Stress around an annular copper via: a worked problem in office hours

THE PROBLEM

Lecturer: A copper ring runs vertically through silicon. Its outer diameter is 20 µm and its wall is 1 µm thick. Silicon fills the core and surrounds the ring. The structure is free of stress at the start and is then cooled by 100 K to 293 K. Find, far below the wafer surface:

(a) the stress in the silicon core;
(b) the radial and hoop stress in the outer silicon, at the copper wall and at r = 15 µm from the axis;
(c) the same stresses for a solid copper via of the same diameter, and for a solid via with the same metal area as the ring;
(d) the radius at which the magnitude of the radial stress has fallen to 10 MPa, for the ring and for the solid via of the same diameter.

The data are these.

Copper, elastic constants at room temperature (compiled values, Blaschke):
C11 = 168.3 GPa, C12 = 121.2 GPa, C44 = 75.7 GPa.

Copper, linear expansion at 293 K (compiled value, Kaye and Laby Online):
α_Cu = 16.5 ppm/K.

Silicon, linear expansion, an assumed parameter of the model:
α_Si = 2.5 ppm/K.

The premises are these. Both expansion coefficients are constant over the cooling interval. All solids are linear elastic and perfectly bonded. The copper is a polycrystal with randomly oriented grains, described by Voigt averages. The outer silicon extends to infinity, and its stress vanishes there. Silicon and copper share one set of isotropic elastic constants, those of the copper. The axial strain everywhere equals the free thermal strain of silicon.

Student: You give silicon the stiffness of copper. Why should I trust anything that follows?

Lecturer: The numbers will belong to this model. Once we have the solution, we can find out which of the shared constants it needs.

THE SOLUTION

Step 1. The misfit strain

Student: Both materials shrink. Which shrinkage enters?

Lecturer: The difference. If everything shrank by the free strain of silicon, α_Si ΔT, the silicon would carry no stress. Subtract that uniform strain and measure the displacement u from the shrunken state. The silicon then has no free strain left, and the copper has

e = (α_Cu − α_Si) ΔT.

Here ΔT is the final temperature minus the initial one, so ΔT = −100 K and

e = (16.5 − 2.5) ppm/K × (−100 K) = −0.00140.

This is a pure number. It is negative because the copper wants to shrink more than the silicon. Tensile stress counts as positive.

Step 2. The equation for the displacement

Lecturer: By symmetry the displacement in the plane is radial, u(r). The strains are

ε_r = du/dr, ε_θ = u/r, ε_z = 0.

The last one is the plane-strain premise, measured from the shrunken state. Let λ and G be the Lamé constants, G being the shear modulus, and let κ = λ + 2G/3 be the bulk modulus. Hooke's law in the copper is

σ_r = λ(ε_r + ε_θ) + 2G ε_r − 3κe,
σ_θ = λ(ε_r + ε_θ) + 2G ε_θ − 3κe,
σ_z = λ(ε_r + ε_θ) − 3κe.

In silicon the term 3κe is absent. Radial equilibrium requires

dσ_r/dr + (σ_r − σ_θ)/r = 0.

Student: Does the misfit not drive this equation?

Lecturer: Inside each region e is constant, so its derivative vanishes, and it cancels in σ_r − σ_θ. What remains is

(λ + 2G)(u″ + u′/r − u/r²) = 0, with solution u = A r + B/r.

The misfit enters at the two interfaces. For this u, the radial stress is

σ_r = 2(λ + G)A − 2G B/r² − 3κe,

again without the last term in silicon.

Step 3. The three regions

Lecturer: Let b be the inner and a the outer radius of the copper.

Core, r < b: u = A₁ r, since u must stay finite on the axis.
Copper, b < r < a: u = A₂ r + B₂/r.
Outer silicon, r > a: u = B₃/r, since the stress vanishes at infinity.

At each interface u and σ_r are continuous. At r = b:

A₁ = A₂ + B₂/b²,
2(λ + G)A₁ = 2(λ + G)A₂ − 2G B₂/b² − 3κe.

Put the first into the second. The terms in A₂ cancel, and

2(λ + 2G) B₂/b² = −3κe.

At r = a:

B₃/a² = A₂ + B₂/a²,
−2G B₃/a² = 2(λ + G)A₂ − 2G B₂/a² − 3κe.

Put the first into the second. The terms in B₂ cancel, and

2(λ + 2G) A₂ = 3κe.

With the abbreviation q = 3κe/[2(λ + 2G)], the four coefficients are

A₂ = q, B₂ = −q b², A₁ = q − q = 0, B₃ = q(a² − b²).

Step 4. Answer to (a)

Student: A₁ = 0 means that the core does not deform at all. But the ring shrinks around it. Shouldn't it squeeze the core, like a hoop on a barrel?

Lecturer: A free hoop would. This one is also bonded to the silicon outside, which pulls it outward. To see the balance, build the ring from two solid plugs. The first has radius a and misfit e. The second has radius b and misfit −e. Since the equations are linear and all constants are equal, their stresses add, and their misfits add up to the ring.

Student: And what does one plug do inside itself?

Lecturer: Set b = 0 in the copper solution. Then u = q r, and the stresses are

σ_r = σ_θ = 2(λ + G)q − 2(λ + 2G)q = −2Gq,
σ_z = 2λq − 2(λ + 2G)q = −4Gq.

No radius appears. The large plug therefore puts the same stress into the core as the small one, with the opposite sign, and the sum is zero.

Student: In all three directions?

Lecturer: Yes. In the core u = 0 and ε_z = 0, so every strain vanishes. There is no free strain left in silicon, so every stress vanishes too:

σ_r = σ_θ = σ_z = 0 for r < b.

That answers (a).

Step 5. The formula for the outer silicon

Lecturer: Outside, u = B₃/r gives ε_r = −B₃/r² and ε_θ = +B₃/r². Their sum is zero, so

σ_r = −2Gq(a² − b²)/r², σ_θ = +2Gq(a² − b²)/r², σ_z = 0.

Now write this with Young's modulus E and Poisson's ratio ν. From

3κ = E/(1 − 2ν),
λ + 2G = E(1 − ν)/[(1 + ν)(1 − 2ν)],
2G = E/(1 + ν),

it follows that 2q = e(1 + ν)/(1 − ν) and 2Gq = E e/[2(1 − ν)]. Hence, for r > a,

σ_r = −σ_θ = −E e (a² − b²)/[2(1 − ν) r²].

Student: The metal area is π(a² − b²). So the geometry of the via enters through its area and nothing else?

Lecturer: At a fixed r outside the metal, and for given E, ν and e, yes. Keep the words "fixed r" in mind for part (c).

Step 6. Which constants does the result need?

Student: Then back to my complaint. Silicon with the stiffness of copper?

Lecturer: Let the three regions have different constants and ask when the core can stay free of stress. Keep λ, G and κ for the copper. An unstrained core demands u = 0 and σ_r = 0 at r = b. In the copper these two conditions read

A₂ + B₂/b² = 0 and 2(λ + G)A₂ − 2G B₂/b² = 3κe.

They give A₂ = q and B₂ = −q b², as before. At the outer wall the copper then has

u(a) = q(a² − b²)/a and σ_r(a) = −2G u(a)/a.

The outer silicon, with its own shear modulus G′, answers a wall displacement u(a) with σ_r(a) = −2G′ u(a)/a. Since u(a) is not zero, the two agree if and only if G′ = G.

Student: So the stiffness of the core never enters?

Lecturer: It does not, because the core is not strained. Poisson's ratio of the outer silicon drops out as well, because ε_r + ε_θ = 0 there. The E and ν in the formula are those of the copper. The premise of equal constants can thus be weakened to one condition: the outer silicon has the shear modulus of the copper. Our model assumes this condition.

Step 7. The elastic constants

Lecturer: The Voigt average takes the strain to be the same in all grains. For a cubic crystal it gives

κ = (C11 + 2 C12)/3 = (168.3 GPa + 2 × 121.2 GPa)/3 = 137 GPa,

G = (C11 − C12 + 3 C44)/5 = (168.3 GPa − 121.2 GPa + 3 × 75.7 GPa)/5 = 54.8 GPa.

From these,

E = 9κG/(3κ + G) = 145 GPa,
ν = (3κ − 2G)/[2(3κ + G)] = 0.323,
E/(1 − ν) = 214 GPa.

The stress scale of the problem is

E e/(1 − ν) = 214 GPa × (−0.00140) = −300 MPa.

Step 8. Answer to (b)

Lecturer: The outer radius is half the diameter, a = 10.0 µm. The inner radius is b = a − 1 µm = 9.0 µm. Then

a² − b² = (a − b)(a + b) = 19.0 µm².

At the copper wall, r = a:

σ_r = −(−300 MPa) × 19.0 µm² / (2 × 100.0 µm²) = 28.5 MPa,
σ_θ = −28.5 MPa.

At r = 15 µm:

σ_r = −(−300 MPa) × 19.0 µm² / (2 × 225.0 µm²) = 12.7 MPa,
σ_θ = −12.7 MPa.

Student: The radial stress is tensile. So the copper pulls the outer silicon inward?

Lecturer: Yes. B₃ is negative, so the outer silicon moves toward the axis. Its circles become shorter, and the hoop stress is compressive.

Step 9. Answer to (c)

Lecturer: For a solid via of the same diameter set b = 0. At its wall,

σ_r = −E e/[2(1 − ν)] = 150 MPa, σ_θ = −150 MPa,

and at r = 15 µm,

σ_r = 66.7 MPa, σ_θ = −66.7 MPa.

At every r > a the ring has the fraction

(a² − b²)/a² = 0.190

of the stress of the solid via.

Student: And the solid via with the same metal area? By the area rule it should have the same wall stress as the ring.

Lecturer: Check where its wall is. Equal area means a radius

c = √(a² − b²) = 4.36 µm.

At its own wall, r = c, the formula gives σ_r = −E e/[2(1 − ν)] = 150 MPa. That is the wall stress of the wide solid via, not that of the ring.

Student: So the area rule fails?

Lecturer: No, you compared two different radii. At r = 15 µm, which lies outside both vias, the narrow solid via gives σ_r = 12.7 MPa and σ_θ = −12.7 MPa, the same as the ring. The ring has a lower wall stress because its wall lies farther from the axis.

Step 10. Answer to (d)

Lecturer: Call the limit s = 10 MPa. Setting |σ_r| = s and solving for r gives

r = √{ E|e|(a² − b²)/[2(1 − ν)s] }.

For the ring,

r = √[ 300 MPa × 19.0 µm² / (2 × 10 MPa) ] = 16.9 µm.

For the solid via of the same diameter, a² replaces a² − b², and r = 38.7 µm. Both radii lie outside the copper, where the formula holds. Measured from the copper wall, the distances are 6.89 µm and 28.7 µm.

The ring's curve reaches the limit s much closer to the copper than the solid via's, and it lies below the other by the same factor at every r. Plotted is the radial stress in the outer silicon, from the copper wall outward, for vias of diameter 20 µm cooled by 100 K; the ring has a wall of 1 µm.

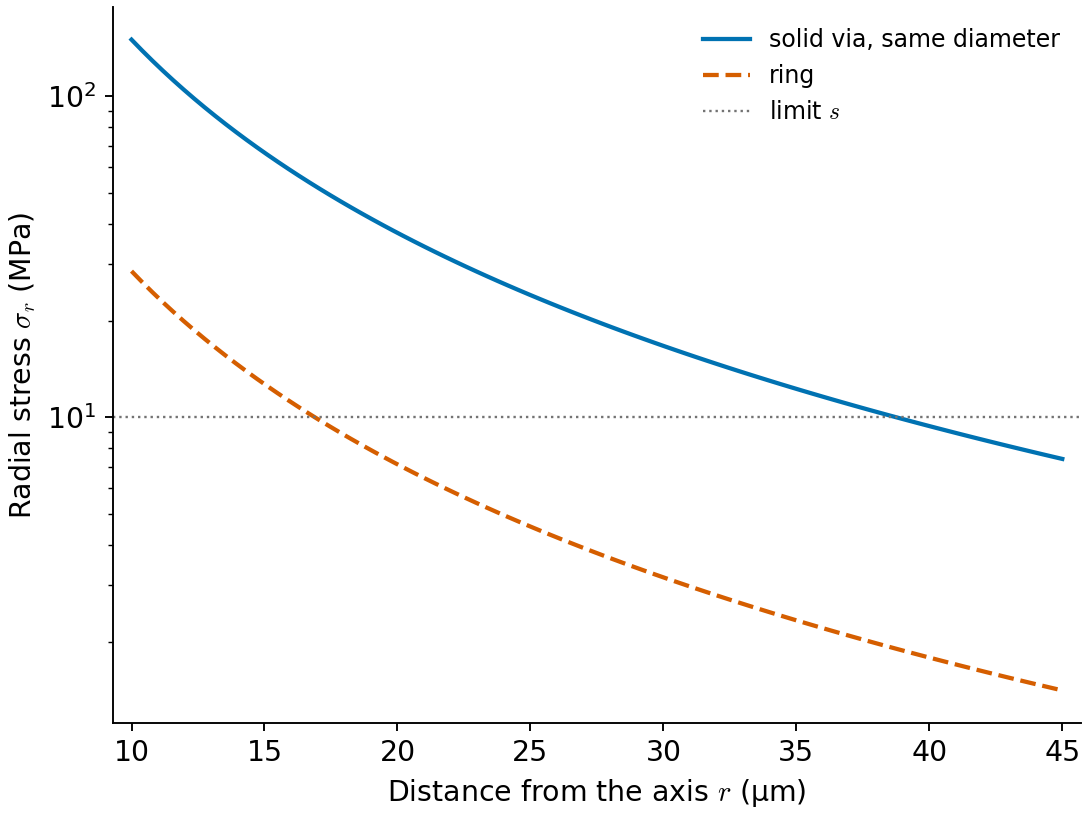

Step 11. Check by a balance of forces

Student: The core feels nothing and the outer silicon feels less. Is the copper better off as well?

Lecturer: Work out its stress. With A₂ = q and B₂ = −q b², Hooke's law gives for b < r < a

σ_r = −E e (r² − b²)/[2(1 − ν) r²],
σ_θ = −E e (r² + b²)/[2(1 − ν) r²],
σ_z = −E e/(1 − ν).

The hoop stress is 300 MPa at the inner face and 272 MPa at the outer face. In the solid via it is 150 MPa throughout. The ring carries more, because (r² + b²)/r² is greater than 1. The axial stress is 300 MPa in both.

Student: A higher hoop stress in the metal, yet a lower stress outside. How do those fit together?

Lecturer: Cut the structure along a plane through the axis and add the hoop forces on one side of the axis, per unit depth. The copper contributes

∫ σ_θ dr from b to a = −E e (a² − b²)/[2(1 − ν) a] = 285 N/m.

The outer silicon contributes

∫ σ_θ dr from a to ∞ = +E e (a² − b²)/[2(1 − ν) a] = −285 N/m.

The core contributes nothing, and the sum is zero, as equilibrium requires. The copper is more highly stressed, but its wall is thin, so the force that the outer silicon must balance is smaller than for the solid via. There, b = 0 gives 1500 N/m.

RESULTS

(a) All stresses in the core are zero.

(b) Ring: σ_r = −σ_θ = 28.5 MPa at the wall and 12.7 MPa at r = 15 µm.

(c) Solid via of the same diameter: σ_r = −σ_θ = 150 MPa at the wall and 66.7 MPa at r = 15 µm. Solid via of the same metal area: 150 MPa at its own wall and 12.7 MPa at r = 15 µm.

(d) The radial stress falls to 10 MPa at r = 16.9 µm for the ring and at r = 38.7 µm for the solid via of the same diameter.